\section*{Optimum negative wordline voltage}

\subsection*{Statement}

An n-channel access transistor holds a storage node at a fixed high level. The bitline is at 0 V and the unselected wordline is at $-x$, with $x\ge 0$. Two leakage currents, counted as positive magnitudes, discharge the node: the subthreshold current, equal to $I_s$ at $x=0$, and the gate-induced drain leakage, equal to $I_g$ at $x=0$. With positive constants $I_s$, $I_g$ and positive voltages $a$, $b$, the total is
\begin{equation}
I(x)=I_s e^{-x/a}+I_g e^{x/b}. \label{eq:I}
\end{equation}
It has one minimum on $x\ge 0$, at
\begin{equation}
x_*=\max(0,x_0),\qquad x_0=\frac{ab}{a+b}\,\ln\frac{bI_s}{aI_g}. \label{eq:opt}
\end{equation}
If $x_0\ge 0$, the subthreshold and gate-induced currents at the optimum stand in the ratio $a:b$, and
\begin{equation}
I(x_0)=\frac{a+b}{b}\,I_g\left(\frac{bI_s}{aI_g}\right)^{a/(a+b)}. \label{eq:min}
\end{equation}
If $x_0<0$, the optimum is a grounded wordline, and the ratio there is $I_s/I_g<a/b$.

\subsection*{Proof}

The derivative of (\ref{eq:I}) is
\begin{equation}
I'(x)=-\frac{I_s}{a}e^{-x/a}+\frac{I_g}{b}e^{x/b}. \label{eq:d}
\end{equation}
Both terms increase with $x$, so $I'$ has at most one zero. Setting $I'=0$ gives $e^{x(1/a+1/b)}=bI_s/(aI_g)$, whose solution is $x_0$. The current falls for $x<x_0$ and rises for $x>x_0$. Hence the minimum on $x\ge 0$ is at $x_0$ if $x_0\ge 0$, and at $0$ otherwise. At $x_0$ the two terms of (\ref{eq:d}) cancel, which gives the ratio $a:b$. The total is therefore $(a+b)/b$ times the gate-induced current $I_g e^{x_0/b}$, which is (\ref{eq:min}).

\subsection*{Smallest model: two paths, $b=4a$}

Assume $b=4a$ and put $u=e^{x/b}\ge 1$. Then (\ref{eq:I}) becomes algebraic and can be minimised without a derivative. Splitting the second term into four equal parts and applying the inequality of arithmetic and geometric means to the five positive terms gives
\begin{equation}
I=\frac{I_s}{u^4}+4\cdot\frac{I_g u}{4}\;\ge\;5\left(\frac{I_sI_g^4}{256}\right)^{1/5}. \label{eq:am}
\end{equation}
Equality requires all five terms to be equal:
\begin{equation}
\frac{I_s}{u^4}=\frac{I_g u}{4},\qquad u^5=\frac{4I_s}{I_g},\qquad x_0=\frac b5\ln\frac{4I_s}{I_g}. \label{eq:u}
\end{equation}
This point is allowed if $4I_s\ge I_g$. If $4I_s<I_g$, use
\begin{equation}
1-u^{-4}=(u-1)(u^{-1}+u^{-2}+u^{-3}+u^{-4})\le 4(u-1)
\end{equation}
to obtain
\begin{equation}
I(u)-I(1)=I_g(u-1)-I_s(1-u^{-4})\ge (I_g-4I_s)(u-1).
\end{equation}
The right side is positive for $u>1$, so the minimum is at $u=1$, that is, $x=0$.

\textbf{Comparison.} For $b=4a$ the general prefactor $ab/(a+b)$ is $b/5$ and $b/a=4$, so (\ref{eq:opt}) reproduces (\ref{eq:u}). One of the five equal terms is subthreshold current and four are gate-induced, which is the ratio $a:b=1:4$. The bound (\ref{eq:am}) equals (\ref{eq:min}).

\subsection*{Numbers at $-40\,^\circ$C}

Let $a=nk_BT/q$ and $I_s=I_0e^{-V_T/a}$, where $V_T$ is the threshold voltage and $I_0$ the value of the exponential law at a gate--source voltage $V_T$. Then (\ref{eq:u}) becomes
\begin{equation}
x_0=\frac45\,(V_c-V_T),\qquad V_c=a\ln\frac{4I_0}{I_g}. \label{eq:vc}
\end{equation}
A cell with $V_T\ge V_c$ has its optimum at $x=0$.

The assumed parameters are $n=1.4$, $I_0=100$ nA and $I_g=$ 10⁻¹⁷ A. At $T=233.15$ K they give $a=28.1$ mV, $b=113$ mV and $V_c=0.687$ V. Two model cells, with assumed thresholds on either side of $V_c$, give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Cell A & Cell B\\
\hline
$V_T$ (V) & 0.5 & 0.8\\
$I_s/I_g$ & 191 & 0.00445\\
$x_0$ (mV) & $149$ & $-90.7$\\
$x_*$ (mV) & $149$ & 0\\
Current ratio at $x_*$ & 0.250 & 0.00445\\
$I(x_*)/I_g$ & 4.71 & 1.00\\
\hline
\end{tabular}
\end{center}

Grounding the wordline of cell A multiplies its leakage by 40.6 relative to the optimum. In cell B any negative wordline voltage raises the leakage.

The leakage of cell A falls steeply to a minimum and then rises, while that of cell B rises from $x=0$ onwards. The curves show $I(x)/I_g$ from (\ref{eq:I}) for the two cells at $-40\,^\circ$C, with $a=28.1$ mV, $b=113$ mV and the same $I_g$; the vertical line marks $x_0=149$ mV of cell A. Beyond this minimum the two curves merge, because the gate-induced current, which is common to both cells, dominates.

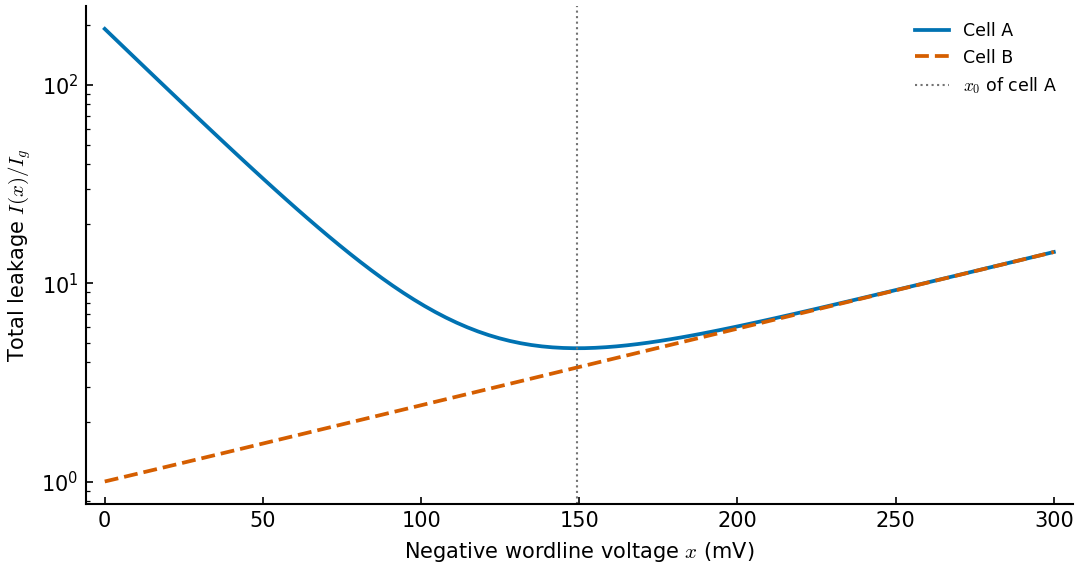

\textbf{Effect of cooling.} Hold $b$, $I_0$, $I_g$ and $V_T$ fixed as a further assumption, so that $T$ enters through $a$ alone. The sign of $x_0$ is that of the logarithm in (\ref{eq:opt}), for which
\begin{equation}
\frac{d}{da}\left[\ln\frac{bI_0}{aI_g}-\frac{V_T}{a}\right]=\frac{V_T-a}{a^2}.
\end{equation}
This is positive for $a<V_T$, so cooling lowers the logarithm and can carry it through zero. Cell B shows the passage: at $85\,^\circ$C, (\ref{eq:opt}) gives $x_*=171$ mV, and at $-40\,^\circ$C it gives $x_*=0$.